Final energy of P³⁺ from a tandem implanter, with P⁻ or P₂⁻ injected

QUESTION

I am trying to do the energy bookkeeping for a tandem implanter, and I keep mixing up which part of the energy gets multiplied by what. The machine is a model with these data:

• Negative phosphorus ions start at rest in a source held at −V₀ relative to ground, with V₀ = 60 kV. They enter the tandem at ground potential.
• The terminal in the middle of the tandem sits at +Vₜ relative to ground, with Vₜ = 750 kV. A stripper gas inside it removes electrons.
• The positive ions leave the terminal, travel back to ground potential and hit a wafer that is also at ground.
• The mass of a phosphorus atom is m = 30.974 amu.
• After the tandem, a magnet with a uniform field perpendicular to the beam bends the ions on a radius ρ = 0.5 m. It is set for the wanted P³⁺ ions and passes ions whose momentum per charge is within δ = 1 % of the set value.

Energy loss in the stripper gas may be neglected. My questions:

(1) P⁻ goes in and P³⁺ comes out. What is the final energy? I can't decide between 3eVₜ and 4eVₜ for the tandem's share. And how far does the energy move if the terminal voltage drifts by 1 kV?

(2) Suppose P₂⁻ is injected instead, at the same voltages, and breaks up in the stripper. Is the energy of P³⁺ simply half as large? What terminal voltage would bring it back to the value in (1)?

(3) Suppose some P₂⁻ slips into the tandem together with P⁻. Does the magnet remove the P³⁺ that comes from it? Does it remove P⁺, P²⁺ and P⁴⁺ made from P⁻? And what about a P²⁺ ion that loses one more electron on its way down from the terminal?

(4) The fragments of P₂ will fly apart with some energy of their own. If I take an assumed release of Q = 10 eV per molecule, does it matter at these beam energies?

ANSWER

The tandem's share for P⁻ → P³⁺ is 4eVₜ: one eVₜ on the way in as a negative ion and three on the way out as a triply positive ion. With a molecule, the mass ratio multiplies the energy gained before the break and leaves the energy gained after it untouched. Both statements follow from one energy balance.

The general formula

Convention: e is the positive elementary charge, V₀ and Vₜ are positive voltages, and q is the number of positive charges on the outgoing ion. A particle of charge Z that moves from potential φ₁ to potential φ₂ in a static field gains the kinetic energy

ΔK = Z(φ₁ − φ₂).

Take an injected negative ion of mass M and a fragment of mass m. There are four steps.

Step 1, source to ground. The charge is −e and the potential goes from −V₀ to 0:

ΔK = −e(−V₀ − 0) = eV₀.

Step 2, ground to terminal. The charge is still −e and the potential goes from 0 to +Vₜ:

ΔK = −e(0 − Vₜ) = eVₜ.

The ion therefore reaches the stripper with

K₁ = e(V₀ + Vₜ).

Step 3, break-up in the terminal. Assume for now that the fragments keep the velocity v of the molecule. Kinetic energy at a common velocity is proportional to mass, so the fragment carries

K = (m/M) K₁ = (m/M) e(V₀ + Vₜ).

This proportionality also holds relativistically, because K = (γ − 1)mc² and γ depends on the velocity alone.

Step 4, terminal to ground. The charge is now +qe and the potential goes from +Vₜ to 0:

ΔK = qe(Vₜ − 0) = qeVₜ.

The sum is

E = e[(m/M)(V₀ + Vₜ) + qVₜ].

For an atomic ion nothing is split off except electrons. If their mass is neglected, m/M = 1 and

E = e[V₀ + (1 + q)Vₜ].

The premises are static potentials, a start at rest, no energy loss in the stripper, and a break-up at common velocity inside the terminal, where the potential is uniform. The shape of the field along the tubes does not enter, since each gain depends on the two end potentials.

(1) P⁻ in, P³⁺ out

Here q = 3, so

E₃ = e(V₀ + 4Vₜ).

A voltage in kV times e is an energy in keV. The kinetic energy along the beamline is then:

• at the tandem entrance: eV₀ = 60 keV
• at the stripper: K₁ = e(V₀ + Vₜ) = 810 keV
• gain from terminal to ground: 3eVₜ = 2250 keV
• at the wafer: E₃ = 810 keV + 2250 keV = 3060 keV

So the P³⁺ ions arrive with E₃ = 3.06 MeV.

For the drift, vary Vₜ at fixed V₀:

ΔE₃ = 4e ΔVₜ = 4 × e × 1 kV = 4.0 keV.

The same change in V₀ would shift the energy by e ΔV₀ = 1.0 keV, because the injection voltage acts once, on a single charge.

The electrons that were neglected can be accounted for. P⁻ has one electron more than the atom and P³⁺ has three fewer, so four electrons leave. If they leave with the velocity of the ion, each takes away (mₑ/m)K₁, with mₑ the electron mass. Together they carry

4(mₑ/m)K₁ = 57.4 eV,

which is less than one ten-thousandth of E₃. I leave this term out below.

(2) P₂⁻ in, P³⁺ out

The molecule has two equal atoms, so M = 2m and m/M = 1/2. The ion P₂⁻ carries a single negative charge, like P⁻, and reaches the stripper with the same K₁ = 810 keV. Each atom takes half of it. If one of them leaves as P³⁺, its final energy is

E_d = e[(V₀ + Vₜ)/2 + 3Vₜ]
= 405 keV + 2250 keV
= 2655 keV.

So the energy is not halved. Half of E₃ would be 1530 keV, but that would also divide the 3eVₜ that the fragment gains by itself after the break. The true difference between the two routes is

E₃ − E_d = K₁/2 = 405 keV.

To recover E₃ with P₂⁻, keep V₀ and change the terminal voltage to Vₜ′:

(V₀ + Vₜ′)/2 + 3Vₜ′ = V₀ + 4Vₜ.

Collect the terms in Vₜ′:

(7/2)Vₜ′ = V₀/2 + 4Vₜ,

Vₜ′ = (V₀ + 8Vₜ)/7 = (60 kV + 8 × 750 kV)/7 = 865.7 kV.

The terminal has to go up by 116 kV. Inserting this back gives

e[(60 kV + 865.7 kV)/2 + 3 × 865.7 kV] = 3060 keV,

as required.

The final energy of P³⁺ is plotted against the terminal voltage for P⁻ and P₂⁻ injection, with V₀ held at 60 kV. At equal voltage the P₂⁻ line lies below the P⁻ line, and it reaches the level E₃ only at Vₜ′ = 865.7 kV instead of 750 kV.

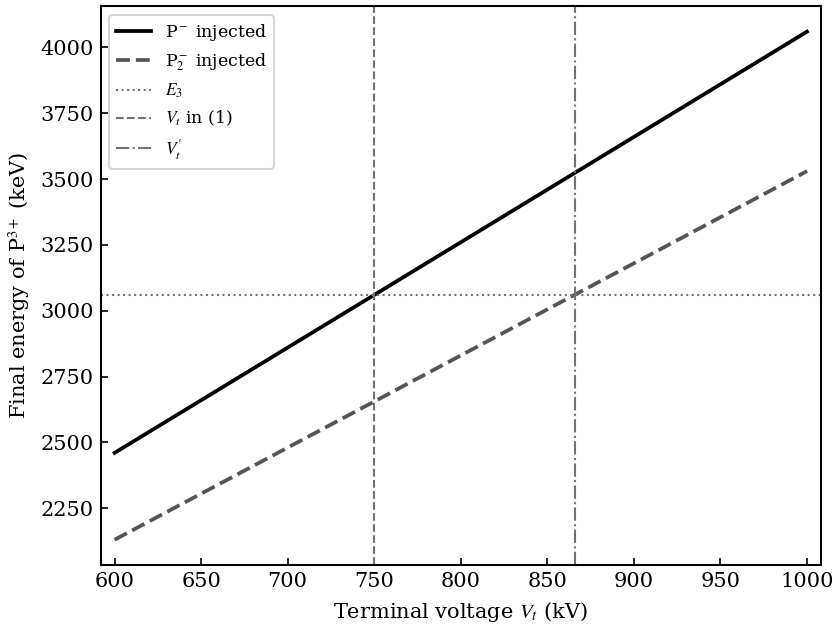

(3) What the magnet removes

In a uniform field B perpendicular to the velocity v, the magnetic force supplies the centripetal force:

qevB = mv²/ρ.

With p = mv = √(2mE), the field needed for radius ρ is

B = √(2mE)/(qeρ).

This uses the nonrelativistic momentum. The relativistic relation is p² = 2mE[1 + E/(2mc²)], and for E₃ the added term in the bracket is 5.3 × 10⁻⁵, so I drop it.

For the wanted ions, the field is

B₃ = √(2 × 30.974 amu × 3.06 MeV)/(3e × 0.5 m) = 0.934 T.

Any other ion would need its own field B. Since B at fixed ρ is proportional to momentum per charge, the ratio B/B₃ can be compared directly with the window from 1 − δ to 1 + δ. The energies for the other charge states from P⁻ come from E = e[V₀ + (1 + q)Vₜ]:

• P₂⁻ → P³⁺: E = 2655 keV, B = 0.870 T, B/B₃ = 0.931
• P⁻ → P⁺: E = 1560 keV, B = 2.00 T, B/B₃ = 2.14
• P⁻ → P²⁺: E = 2310 keV, B = 1.22 T, B/B₃ = 1.30
• P⁻ → P⁴⁺: E = 3810 keV, B = 0.782 T, B/B₃ = 0.837

The window runs from 0.990 to 1.01. All four ratios lie outside it, so the magnet removes all four kinds of ion. The P³⁺ from P₂⁻ has the same mass and charge as the wanted ion. It is separated by its lower energy alone:

B/B₃ = √(E_d/E₃).

Now take the P²⁺ ion that loses one more electron in the exit tube, at a place where the potential is φ, with 0 ≤ φ ≤ Vₜ. Neglect the energy lost in that collision. The ion falls from Vₜ to φ with charge 2e and from φ to 0 with charge 3e:

E_c = e(V₀ + Vₜ) + 2e(Vₜ − φ) + 3eφ = e(V₀ + 3Vₜ + φ).

Compared with a wanted ion it lacks

E₃ − E_c = e(Vₜ − φ).

That makes sense: between the stripper and the point of electron loss it had one charge fewer than the wanted ion. It reaches the magnet as P³⁺, with mass and charge equal to those of the wanted ion, so it passes if

√(E_c/E₃) ≥ 1 − δ.

Square this and insert E_c = E₃ − e(Vₜ − φ):

e(Vₜ − φ) ≤ E₃[1 − (1 − δ)²] = 3060 keV × 0.0199 = 60.9 keV.

Electron loss within the first 60.9 kV of the voltage drop, which is 8.12 % of Vₜ, therefore gives ions that the magnet lets through. They reach the wafer with energies between 2999 keV and 3060 keV. Ions that lose the electron further down the tube are removed.

The reverse process, a P³⁺ ion that captures an electron at potential φ, gives a P²⁺ ion with

E = e(V₀ + Vₜ) + 3e(Vₜ − φ) + 2eφ = e(V₀ + 4Vₜ − φ).

This is smallest at φ = Vₜ, where it equals the energy of an ordinary P²⁺ ion. Its ratio B/B₃ is thus at least 1.30, and the magnet removes it wherever the capture took place.

(4) The energy released when P₂ breaks

Now drop the assumption that both atoms keep the velocity of the molecule. Let the break-up release Q = 10 eV, the assumed value from the question, as kinetic energy in the frame that moves with the molecule. The two atoms have equal masses and opposite momenta in that frame, so each gets Q/2 and a speed u with

mu²/2 = Q/2, hence u = √(Q/m) = 5580 m/s.

The molecule itself moves at v. Each atom carries K₁/2 from this motion:

mv²/2 = K₁/2, hence v = √(K₁/m) = 1.59 × 10⁶ m/s.

Let θ be the angle between the beam direction and the atom's velocity in the moving frame. In the laboratory the atom has the kinetic energy

K = (m/2)|v + u|² (vector sum)
= mv²/2 + mu²/2 + mvu cos θ
= K₁/2 + Q/2 + √(K₁Q) cos θ.

The last term matters here. It contains the geometric mean of the large energy K₁ and the small energy Q:

√(K₁Q) = √(810 keV × 10 eV) = 2.85 keV.

A release of 10 eV therefore spreads the fragment energy by up to ±2.85 keV, while the centre moves up by Q/2 = 5.0 eV. The exit tube adds the same 3eVₜ to every P³⁺ ion, whatever its direction, so the width in keV is unchanged at the wafer.

If all directions are equally likely and the chance of becoming P³⁺ does not depend on direction, cos θ is uniformly distributed between −1 and 1. The mean of cos²θ is then 1/3, and the standard deviation of the energy is

σ = √(K₁Q/3) = 1.64 keV.

Does it matter for the magnet? Relative to E_d the half-width is 0.107 %. With the magnet set for the P₂⁻ route, the whole distribution fits into the window of ±1 % in momentum. With the magnet set for the P⁻ route, the fastest fragments have

√[(E_d + Q/2 + √(K₁Q))/E₃] = 0.932,

which is still below 1 − δ = 0.990. The release does not carry fragments of P₂⁻ into the wanted beam. These widths belong to the model with the assumed Q; for another release they scale as √Q.

Results

• P⁻ → P³⁺: E₃ = e(V₀ + 4Vₜ) = 3.06 MeV, with a shift of 4.0 keV for a terminal drift of 1 kV.
• P₂⁻ → P³⁺ at the same voltages: E_d = 2655 keV. A terminal voltage of 865.7 kV restores E₃.
• The magnet removes P³⁺ born from P₂⁻ and the charge states 1+, 2+ and 4+ born from P⁻. It passes P³⁺ formed by electron loss within the first 60.9 kV below the terminal.
• An assumed release of 10 eV spreads the energy on the P₂⁻ route by up to ±2.85 keV.